\section*{Slope--intercept correlation and false compensation in Arrhenius fits}

\subsection*{Problem}

The growth rate $R$ of a silicon nitride film is read at $n=4$ deposition temperatures from $700\,^\circ$C to $850\,^\circ$C, and the series is run $m=5$ times. The readings are made up for this exercise, so the numbers derived from them belong to a model process. They are given in nm/min:

\begin{center}
\begin{tabular}{ccccc}
\hline
Run & $700\,^\circ$C & $750\,^\circ$C & $800\,^\circ$C & $850\,^\circ$C \\
\hline
1 & 1.04 & 2.62 & 6.29 & 12.9 \\
2 & 0.952 & 2.49 & 6.48 & 14 \\
3 & 1.02 & 2.44 & 5.99 & 13.6 \\
4 & 0.988 & 2.78 & 6.17 & 14.3 \\
5 & 1.03 & 2.70 & 5.69 & 13.3 \\
\hline
\end{tabular}
\end{center}

Each run is fitted separately, by unweighted least squares in the logarithm of the rate, to the Arrhenius law
\begin{equation}\label{eq:law}
\ln\frac{R}{R_0}=a-\frac{E}{R_g}\,x ,\qquad a=\ln\frac{A}{R_0},\qquad x=\frac1T .
\end{equation}
Here $A$ is the prefactor, $E$ the molar activation energy, $R_g=8.3145$ J/(mol K) the gas constant, and $R_0=1$ nm/min a reference rate that makes the logarithms dimensionless. The absolute temperature $T$ follows from $0\,^\circ\mathrm{C}=273.15$ K. The premises are these.

\begin{enumerate}
\item[P1.] Within a run the true rate obeys Eq.~\eqref{eq:law}, with $A$ and $E$ independent of temperature.
\item[P2.] The temperatures carry no error, are the same in every run and are not all equal.
\item[P3.] The errors of $\ln(R/R_0)$ have zero mean and a common variance $\sigma^2$, and they are independent within and between runs. The assumed value $\sigma=0.05$ is treated as known.
\item[P4.] Where this premise is named, the errors are also normally distributed.
\end{enumerate}

A compensation line is a relation
\begin{equation}\label{eq:comp}
a=a_*+\frac{E}{R_gT_c}
\end{equation}
among several pairs $(E,a)$, with constants $a_*$ and $T_c$. By Eq.~\eqref{eq:law}, all pairs on such a line give the same rate $R_0e^{a_*}$ at $T=T_c$, which is called the isokinetic temperature.

\begin{enumerate}
\item[(a)] Find $E$ and $A$ for each run.
\item[(b)] Find the standard deviations of the fitted $a$ and $E$ and their correlation coefficient. Give a lower bound on the correlation for any choice of temperatures in the same window.
\item[(c)] Show that repeated fits of a process with fixed $A$ and $E$ scatter about a compensation line. Find its slope and isokinetic temperature, and compare them with those of the five runs.
\item[(d)] Test, at a significance level of $0.05$ for each quantity, whether the runs differ in activation energy or in mean logarithmic rate.
\item[(e)] From run 1, predict the rate at $780\,^\circ$C and give the standard deviation of its logarithm.
\item[(f)] In a second model process the true $E$ varies from run to run with an assumed standard deviation $\tau=5$ kJ/mol, independently of the reading errors, and the true $a$ follows Eq.~\eqref{eq:comp} with an assumed $T_c=1300$ K. What isokinetic temperature do the fitted pairs indicate?
\end{enumerate}

\subsection*{Result}

A hat marks a fitted value, a bar the mean over the $n$ temperatures, and angle brackets an expectation value. Under P1--P3 the errors of $\hat a$ and $\hat E$ have the correlation coefficient
\begin{equation}\label{eq:rho}
\rho=\frac{\bar x}{\sqrt{\overline{x^2}}},\qquad
\bar x=\frac1n\sum_{i=1}^n x_i,\qquad
\overline{x^2}=\frac1n\sum_{i=1}^n x_i^2 .
\end{equation}
Repeated fits of one unchanged process scatter about a straight line through the true pair $(E,a)$. With $\hat E$ as the independent variable, its slope is
\begin{equation}\label{eq:slope}
s=\frac{d\ln(A/R_0)}{dE}=\frac{\bar x}{R_g}=\frac{1}{R_gT_h},
\end{equation}
where $T_h=1/\bar x$ is the harmonic mean of the temperatures. This line has the form of Eq.~\eqref{eq:comp} although the true parameters do not vary, and the effect is called false compensation.

For the given temperatures $\rho=0.99857$, $s=0.1151$ mol/kJ and $T_h=1045.2$ K. The five fitted prefactors span a factor of $3.58$, yet the runs pass both tests for a common pair of parameters. Run 1 predicts $4.41$ nm/min at $780\,^\circ$C, with a standard deviation of $0.0253$ in the logarithm. The second model process indicates an isokinetic temperature of $1185$ K in place of its true $1300$ K.

\subsection*{Solution}

\subsubsection*{(a) The fitted parameters}

Write $y_i=\ln(R_i/R_0)$ for the reading at $x_i$, and define
\begin{equation}\label{eq:defs}
b=\frac{E}{R_g},\qquad c=a-b\bar x,\qquad d_i=x_i-\bar x .
\end{equation}
The parameter $b$ is a temperature, and $c$ is the value of $\ln(R/R_0)$ at $T_h$. The deviations $d_i$ satisfy
\begin{equation}\label{eq:sxx}
\sum_i d_i=0,\qquad S_{xx}\equiv\sum_i d_i^2=n\left(\overline{x^2}-\bar x^2\right),
\end{equation}
and $S_{xx}>0$ by P2. In these variables the law reads $y=c-b(x-\bar x)$. Since the $d_i$ sum to zero, the sum of squared residuals separates into a part in $c$ and a part in $b$:
\begin{equation}
\sum_i\left(y_i-c+bd_i\right)^2=\sum_i(y_i-c)^2+2b\sum_i d_iy_i+b^2S_{xx}.
\end{equation}
Each part is a parabola that opens upward. Setting the two derivatives to zero gives the minimum at
\begin{equation}\label{eq:fit}
\hat c=\bar y,\qquad \hat b=-\frac{1}{S_{xx}}\sum_i d_iy_i,
\end{equation}
and Eq.~\eqref{eq:defs} then gives $\hat E=R_g\hat b$ and $\hat a=\hat c+\hat b\bar x$.

The quantities needed for run 1 are:

\begin{center}
\begin{tabular}{cccc}
\hline
$T_i$ (K) & $x_i$ (K$^{-1}$) & $d_i$ (K$^{-1}$) & $y_i$ \\
\hline
$973.15$ & $0.0010276$ & $7.080 \times 10^{-5}$ & $0.0392$ \\
$1023.15$ & $9.7737 \times 10^{-4}$ & $2.059 \times 10^{-5}$ & $0.9632$ \\
$1073.15$ & $9.3184 \times 10^{-4}$ & $-2.495 \times 10^{-5}$ & $1.8390$ \\
$1123.15$ & $8.9035 \times 10^{-4}$ & $-6.644 \times 10^{-5}$ & $2.5572$ \\
\hline
\end{tabular}
\end{center}

The temperatures give $\bar x=9.56788 \times 10^{-4}$ K$^{-1}$, $\overline{x^2}=9.18062 \times 10^{-7}$ K$^{-2}$ and $S_{xx}=1.0473 \times 10^{-8}$ K$^{-2}$, which serve for all runs. For run 1, $\hat c=1.3496$ and $\sum_i d_iy_i=-1.9317 \times 10^{-4}$ K$^{-1}$, so that
\begin{equation}
\hat b=\frac{1.9317 \times 10^{-4}\ \mathrm{K^{-1}}}{1.0473 \times 10^{-8}\ \mathrm{K^{-2}}}=1.844 \times 10^{4}\ \mathrm{K},\qquad
\hat E=153.4\ \mathrm{kJ/mol},
\end{equation}
and $\hat a=1.350+17.648=18.997$. The same steps for every run give the following values, of which the last column is the fitted rate at $T_h$.

\begin{center}
\begin{tabular}{cccccc}
\hline
Run & $\hat E$ (kJ/mol) & $\hat a$ & $\hat A$ (nm/min) & $\hat c$ & $R_0e^{\hat c}$ (nm/min) \\
\hline
1 & $153.36$ & $18.997$ & $1.78 \times 10^{8}$ & $1.3496$ & $3.86$ \\
2 & $164.07$ & $20.223$ & $6.06 \times 10^{8}$ & $1.3427$ & $3.83$ \\
3 & $157.43$ & $19.445$ & $2.78 \times 10^{8}$ & $1.3280$ & $3.77$ \\
4 & $160.33$ & $19.822$ & $4.06 \times 10^{8}$ & $1.3726$ & $3.95$ \\
5 & $153.03$ & $18.948$ & $1.69 \times 10^{8}$ & $1.3373$ & $3.81$ \\
\hline
\end{tabular}
\end{center}

The ratio of the largest to the smallest prefactor is $3.58$, whereas the corresponding ratio of the fitted rates at $T_h$ is $1.05$.

\subsubsection*{(b) Variances and correlation}

By P1 the readings are $y_i=c-bd_i+\varepsilon_i$, with the true $c$ and $b$ and with errors $\varepsilon_i$. By P3, $\langle\varepsilon_i\rangle=0$, $\langle\varepsilon_i^2\rangle=\sigma^2$ and $\langle\varepsilon_i\varepsilon_k\rangle=0$ for $i\ne k$. Let $\delta$ denote a fitted value minus the true value. Inserting the readings into Eq.~\eqref{eq:fit} and using Eq.~\eqref{eq:sxx} gives
\begin{equation}\label{eq:errors}
\delta c=\frac1n\sum_i\varepsilon_i,\qquad \delta b=-\frac{1}{S_{xx}}\sum_i d_i\varepsilon_i .
\end{equation}
Both have zero mean, so the fit is unbiased. In the expectation of a product of two such sums the terms with $i\ne k$ vanish, which leaves
\begin{equation}\label{eq:centred}
\langle\delta c^2\rangle=\frac{\sigma^2}{n},\qquad
\langle\delta b^2\rangle=\frac{\sigma^2}{S_{xx}},\qquad
\langle\delta c\,\delta b\rangle=-\frac{\sigma^2}{nS_{xx}}\sum_i d_i=0 .
\end{equation}
The errors of $\hat c$ and $\hat b$ are therefore uncorrelated. The intercept $\hat a$ is the fitted line continued from $x=\bar x$ to $x=0$, and its error contains the error of $\hat b$ multiplied by that distance:
\begin{equation}\label{eq:da}
\delta a=\delta c+\bar x\,\delta b=\delta c+\frac{\bar x}{R_g}\,\delta E .
\end{equation}
Equations~\eqref{eq:centred} and \eqref{eq:da}, with $S_{xx}/n+\bar x^2=\overline{x^2}$, give the variances and the covariance
\begin{equation}\label{eq:cov}
\sigma_E^2=\frac{R_g^2\sigma^2}{S_{xx}},\qquad
\sigma_a^2=\frac{\sigma^2}{n}+\frac{\bar x^2\sigma^2}{S_{xx}}=\frac{\overline{x^2}\,\sigma^2}{S_{xx}},\qquad
\langle\delta a\,\delta E\rangle=\frac{R_g\bar x\,\sigma^2}{S_{xx}} .
\end{equation}
The correlation coefficient is then
\begin{equation}
\rho=\frac{\langle\delta a\,\delta E\rangle}{\sigma_a\sigma_E}
=\frac{R_g\bar x\,\sigma^2/S_{xx}}{R_g\sqrt{\overline{x^2}}\,\sigma^2/S_{xx}}
=\frac{\bar x}{\sqrt{\overline{x^2}}},
\end{equation}
which proves Eq.~\eqref{eq:rho}. It is positive because every $x_i$ is positive. The slope of the Arrhenius plot is $-\hat b$, so the correlation of that slope with the intercept is $-\rho$.

With the given data,
\begin{equation}
\sigma_E=\frac{8.314\ \mathrm{J\,mol^{-1}\,K^{-1}}\times 0.05}{1.023 \times 10^{-4}\ \mathrm{K^{-1}}}=4.06\ \mathrm{kJ/mol},
\end{equation}
while $\sigma_a=0.468$ and $\rho=0.99857$. One standard deviation in $\hat a$ corresponds to a factor $e^{\sigma_a}=1.60$ in the prefactor.

Since $\sigma$ has cancelled from $\rho$, more precise readings reduce $\sigma_a$ and $\sigma_E$ and leave the correlation unchanged. Taking the same number of additional readings at each temperature also leaves it unchanged, because $\bar x$ and $\overline{x^2}$ keep their values.

To bound $\rho$ for other temperatures between $T_{\min}$ and $T_{\max}$, put $u=1/T_{\min}+1/T_{\max}$ and $v=1/(T_{\min}T_{\max})$. Every point in the window obeys $(x_i-1/T_{\max})(1/T_{\min}-x_i)\ge0$, and the mean of this inequality is $\overline{x^2}\le u\bar x-v$. Combining it with $(u\bar x-2v)^2\ge0$ gives
\begin{equation}
u^2\bar x^2\ge4v\,(u\bar x-v)\ge4v\,\overline{x^2}.
\end{equation}
Hence $\rho^2\ge4v/u^2$, that is,
\begin{equation}\label{eq:bound}
\rho\ge\frac{2\sqrt{T_{\min}T_{\max}}}{T_{\min}+T_{\max}}=0.99744
\end{equation}
for $T_{\min}=973.15$ K and $T_{\max}=1123.15$ K. Under P1--P3, no number or placement of readings in this window brings the correlation below that value.

\subsubsection*{(c) The false compensation line}

Let all runs have the same true pair $(E,a)$. The fitted pairs then have this pair as their mean. The regression line of $\hat a$ on $\hat E$ passes through it, with the slope $s$ that minimises the mean square deviation in $a$. By Eqs.~\eqref{eq:centred} and \eqref{eq:da},
\begin{equation}
\left\langle(\delta a-s\,\delta E)^2\right\rangle=\frac{\sigma^2}{n}+\left(\frac{\bar x}{R_g}-s\right)^2\sigma_E^2 .
\end{equation}
The minimum lies at $s=\bar x/R_g$, which proves Eq.~\eqref{eq:slope}. Numerically,
\begin{equation}
s=\frac{9.568 \times 10^{-4}\ \mathrm{K^{-1}}}{8.314\ \mathrm{J\,mol^{-1}\,K^{-1}}}=0.1151\ \mathrm{mol/kJ}.
\end{equation}
The standard deviation about the line is $\sigma/\sqrt n=0.0250$, compared with the total $\sigma_a=0.468$. Comparison with Eq.~\eqref{eq:comp} shows that the apparent isokinetic temperature is $T_h=1045.2$ K, or $772.0\,^\circ$C. It lies inside the window, since $\bar x$ lies between the extreme $x_i$, and it does not depend on $A$, $E$ or $\sigma$.

The choice of independent variable enters the slope. The regression of $\hat E$ on $\hat a$ has the coefficient $\langle\delta a\,\delta E\rangle/\sigma_a^2$. Drawn in the same plane, with $a$ plotted against $E$, that line has by Eq.~\eqref{eq:cov} the slope
\begin{equation}
s'=\frac{\sigma_a^2}{\langle\delta a\,\delta E\rangle}=\frac{\overline{x^2}}{R_g\bar x}=\frac{s}{\rho^2}=0.1154\ \mathrm{mol/kJ}.
\end{equation}

For the comparison with the five runs, define for any two fitted quantities $\hat f$ and $\hat g$
\begin{equation}
W_{fg}=\sum_{j=1}^m(\hat f_j-\hat f_{\mathrm{av}})(\hat g_j-\hat g_{\mathrm{av}}),
\end{equation}
where $j$ labels the run and the subscript av denotes the mean over runs. The fits of part (a) give $\hat E_{\mathrm{av}}=157.6$ kJ/mol, $W_{EE}=88.078$ (kJ/mol)$^2$, $W_{aE}=10.214$ kJ/mol and $W_{aa}=1.1855$. The least-squares slope and the sample correlation of the five pairs are
\begin{equation}
s_{\mathrm{obs}}=\frac{W_{aE}}{W_{EE}}=0.1160\ \mathrm{mol/kJ},\qquad
r=\frac{W_{aE}}{\sqrt{W_{aa}W_{EE}}}=0.9996.
\end{equation}
This slope corresponds to an isokinetic temperature $1/(R_gs_{\mathrm{obs}})=1037$ K.

The relation $\hat a_j=\hat c_j+\bar x\hat E_j/R_g$ holds in every run, so
\begin{equation}\label{eq:sobs}
s_{\mathrm{obs}}=\frac{\bar x}{R_g}+\frac{W_{cE}}{W_{EE}},\qquad
W_{cE}=\sum_j\hat c_j\,(\hat E_j-\hat E_{\mathrm{av}}).
\end{equation}
Under P4, $\hat c_j$ and $\hat E_j$ are jointly normal and uncorrelated, and therefore independent. At fixed values of the $\hat E_j$, the sum $W_{cE}$ then has zero mean and variance $W_{EE}\sigma^2/n$. The standard deviation of $s_{\mathrm{obs}}$ about $s$ is thus
\begin{equation}
\frac{\sigma}{\sqrt{nW_{EE}}}=0.0027\ \mathrm{mol/kJ}.
\end{equation}
The difference found, $s_{\mathrm{obs}}-s=8.9 \times 10^{-4}$ mol/kJ, is smaller than this standard deviation. The line through the five pairs agrees with the line that reading errors produce.

How closely do the five runs follow a line whose slope is fixed by the temperatures alone? The plot shows the pairs $(\hat E,\hat a)$ and the line of slope $s=0.1151$ mol/kJ through their mean, with vertical marks at $\hat E_{\mathrm{av}}\pm\sigma_E$ for $\sigma=0.05$. The intercepts spread over a range of 1.27 along the line, yet none lies farther from it than 0.027, about the expected standard deviation $\sigma/\sqrt n=0.025$.

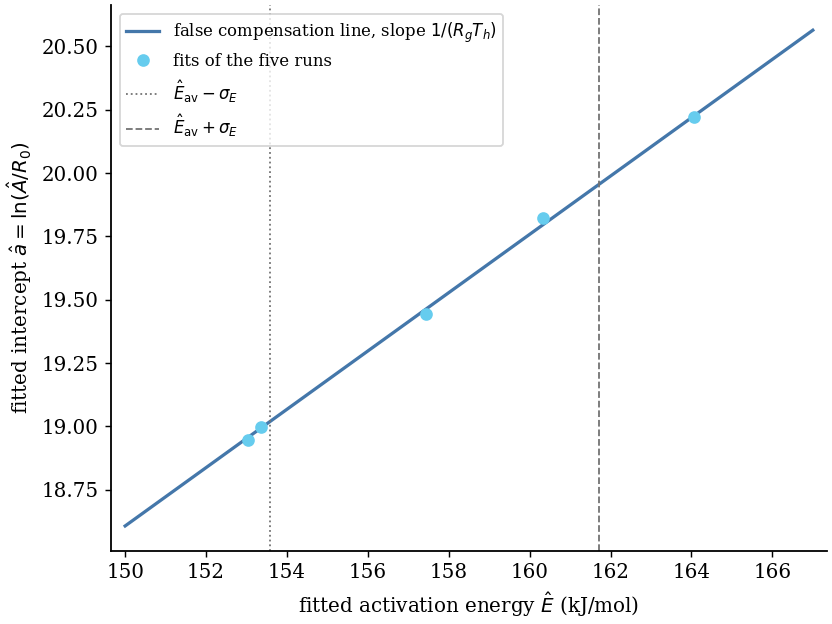

\subsubsection*{(d) Test for real differences between the runs}

By parts (b) and (c), a correlation close to 1 arises with no variation of the true parameters. The test is therefore made on $\hat E$ and $\hat c$, whose errors are independent under P4. For $m$ independent normal values with a common mean, the sum of squared deviations from their average, divided by their variance, follows the chi-square distribution with $m-1$ degrees of freedom. If all runs share one true pair, this theorem applies to each of
\begin{equation}
Q_E=\frac{W_{EE}}{\sigma_E^2},\qquad Q_c=\frac{nW_{cc}}{\sigma^2}.
\end{equation}
For $m-1=4$ the chi-square density is $(q/4)e^{-q/2}$. Integration by parts gives the probability of a value above $Q$:
\begin{equation}\label{eq:tail}
p(Q)=\int_Q^\infty\frac q4\,e^{-q/2}\,dq=\left(1+\frac Q2\right)e^{-Q/2}.
\end{equation}
With $\sigma_E^2=16.50$ (kJ/mol)$^2$ and $W_{cc}=0.00113$, the results are
\begin{equation}
Q_E=5.34,\quad p(Q_E)=0.25;\qquad Q_c=1.81,\quad p(Q_c)=0.77.
\end{equation}
Both probabilities exceed $0.05$, so neither test rejects the hypothesis of a common pair. Under that hypothesis the five fitted energies are independent estimates of one value, and their mean is $157.6$ kJ/mol with a standard deviation $\sigma_E/\sqrt m=1.8$ kJ/mol.

\subsubsection*{(e) A predicted rate and its uncertainty}

The fitted logarithmic rate at any $x$ is $\hat y(x)=\hat c-\hat b(x-\bar x)$. By Eq.~\eqref{eq:centred} its variance is
\begin{equation}\label{eq:pred}
\sigma_y^2(x)=\sigma^2\left[\frac1n+\frac{(x-\bar x)^2}{S_{xx}}\right].
\end{equation}
This is smallest at $x=\bar x$. The fitted Arrhenius lines of repeated runs therefore have their least spread at $T_h$, the isokinetic temperature of the false compensation line.

At $T_p=1053.15$ K, with $x_p=1/T_p$, the distance from the mean is $x_p-\bar x=-7.26 \times 10^{-6}$ K$^{-1}$. Run 1 gives
\begin{equation}
\hat R=R_0\,e^{\hat c-\hat b(x_p-\bar x)}=4.41\ \mathrm{nm/min},\qquad \sigma_y(x_p)=0.0253.
\end{equation}
In terms of the original parameters, $\hat y=\hat a-\hat Ex/R_g$, the same variance reads
\begin{equation}
\sigma_y^2(x)=\sigma_a^2+\frac{x^2}{R_g^2}\,\sigma_E^2-\frac{2x}{R_g}\,\rho\,\sigma_a\sigma_E ,
\end{equation}
as substitution of Eq.~\eqref{eq:cov} confirms. Treating $\hat a$ and $\hat E$ as independent would remove the last term and give a standard deviation of $0.659$ at $T_p$, too large by a factor of $26$. The uncertainty of a predicted rate thus follows from $\sigma_a$ and $\sigma_E$ together with $\rho$, or equivalently from the standard deviations of the uncorrelated pair $\hat c$, $\hat E$ together with $T_h$.

\subsubsection*{(f) Real compensation seen through reading errors}

In the second model process each fitted value is the true value of its run plus a fitting error. By Eq.~\eqref{eq:errors} the fitting errors do not depend on the true parameters, so the variances and covariances of the two contributions add. The true pairs contribute $\tau^2$ to the variance of $\hat E$ and, by Eq.~\eqref{eq:comp}, $\tau^2/(R_gT_c)$ to the covariance. By Eq.~\eqref{eq:cov} the errors contribute $\sigma_E^2$ and $\sigma_E^2/(R_gT_h)$. Hence
\begin{equation}\label{eq:mix}
\operatorname{Var}\hat E=\tau^2+\sigma_E^2,\qquad
\operatorname{Cov}(\hat a,\hat E)=\frac{1}{R_g}\left(\frac{\tau^2}{T_c}+\frac{\sigma_E^2}{T_h}\right).
\end{equation}
The slope of the regression of $\hat a$ on $\hat E$ over the population of runs is the covariance divided by the variance. Writing it as $1/(R_gT_{\mathrm{app}})$ gives
\begin{equation}\label{eq:tapp}
\frac{1}{T_{\mathrm{app}}}=\frac{w}{T_c}+\frac{1-w}{T_h},\qquad w=\frac{\tau^2}{\tau^2+\sigma_E^2}.
\end{equation}
The apparent isokinetic temperature lies between $T_c$ and $T_h$. It equals $T_h$ for $\tau=0$, as in part (c), and tends to $T_c$ as $\sigma_E/\tau\to0$. With the assumed parameters $w=0.602$, and
\begin{equation}
T_{\mathrm{app}}=\left(\frac{0.602}{1300\ \mathrm{K}}+\frac{0.398}{1045.2\ \mathrm{K}}\right)^{-1}=1185\ \mathrm{K},
\end{equation}
which is $115$ K below the true value of the model.

The contribution of the reading errors drops out of the covariance when $\hat c=\hat a-\hat E/(R_gT_h)$ replaces $\hat a$. From Eq.~\eqref{eq:mix},
\begin{equation}
\operatorname{Cov}(\hat c,\hat E)=\frac{\tau^2}{R_g}\left(\frac{1}{T_c}-\frac{1}{T_h}\right)=-0.564\ \mathrm{kJ/mol}.
\end{equation}
Under P1--P3, a nonzero population covariance of $\hat c$ and $\hat E$ therefore implies that the true parameters vary. If $T_c=T_h$, this covariance vanishes for every $\tau$, and the real variation appears in the excess $\operatorname{Var}\hat E-\sigma_E^2=\tau^2$.